When a plot shows an energy against the orientation of an orbital, read it in three steps: what turns, how strongly each source responds, and whether the sources share a shape.

**Step 1: what turns.** In (a), a d orbital rotates about $z$. On the left its lobes point at the charges, on the right between them. The orbital in between is a mixture, with a share $\cos^2 2\varphi$ of $d_{x^2-y^2}$ and the rest $d_{xy}$. Two more charges sit above and below the page, so the site is octahedral.

The system is a model Ni²⁺ ion in spin-unpolarized density-functional theory (LDA), with a frozen 3d radial function and six charges of −2 around it. The projector augmented-wave method smooths the wave functions inside the radius $r_c$ and repairs the energy with "strengths" $D$. The plots follow the 3d strength, measured from its mean $\bar D$ over all five d orbitals.

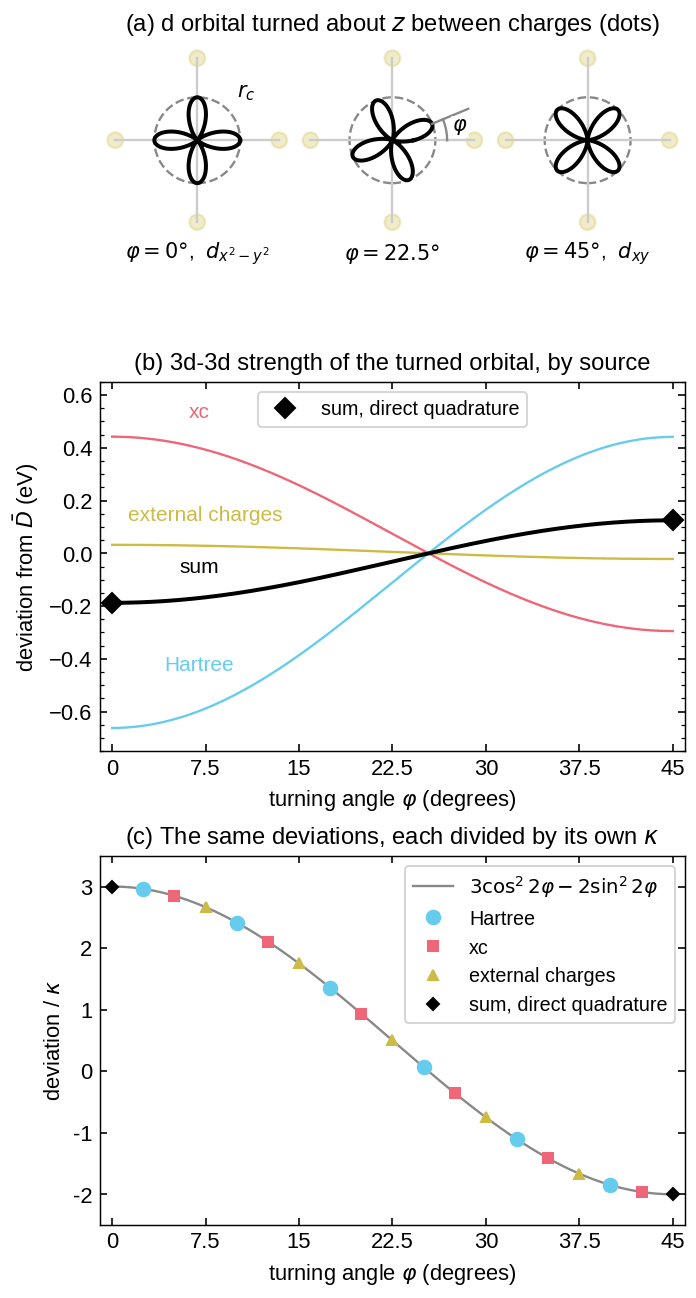

**Step 2: how strongly each source responds.** Start at the left edge of (b). The yellow curve is positive there: negative charges raise an orbital that points at them. Now add the three coloured values, about $-0.66$ (Hartree), $+0.44$ (exchange-correlation, xc) and $+0.03$ eV, and check your result against the black diamond. Its sign is opposite to that of the yellow curve. The Hartree and xc terms come from the ion's own electrons, whose 3d shell is unevenly filled, and together they outweigh the surrounding charges.

**Step 3: whether the sources share a shape.** Find the angle at which all the curves in (b) cross zero. It lies to the right of 22.5°, where the mixture is equal. The reason is a count: two d orbitals are of the $d_{x^2-y^2}$ kind and three of the $d_{xy}$ kind. For the deviations to average to zero, they must stand as $3:-2$. With a share $s$ of $d_{x^2-y^2}$, the crossing requires

$$3s-2(1-s)=0,\qquad s=\tfrac25 .$$

Put the angle you read into $\cos^2 2\varphi$; it should come out close to 0.4.

Cubic symmetry fixes this pattern for every source, leaving each only one number of its own, the amplitude $\kappa$, which may be negative. Dividing by it gives (c), where even the rising Hartree curve falls into line.

Weigh the symbols in (c) differently, though. The coloured ones are the curves of (b) rescaled, and those were drawn from the symmetry rule. The black diamonds are the test: they come from direct numerical integration on a grid without cubic symmetry.

**What to carry away.** The shape belongs to the site, the amplitude to the model. Here the amplitude also depends on $r_c$ and on the smoothing, so the height difference between the two diamonds in (b) is not the ligand-field splitting a spectroscopist would look for in nickel oxide.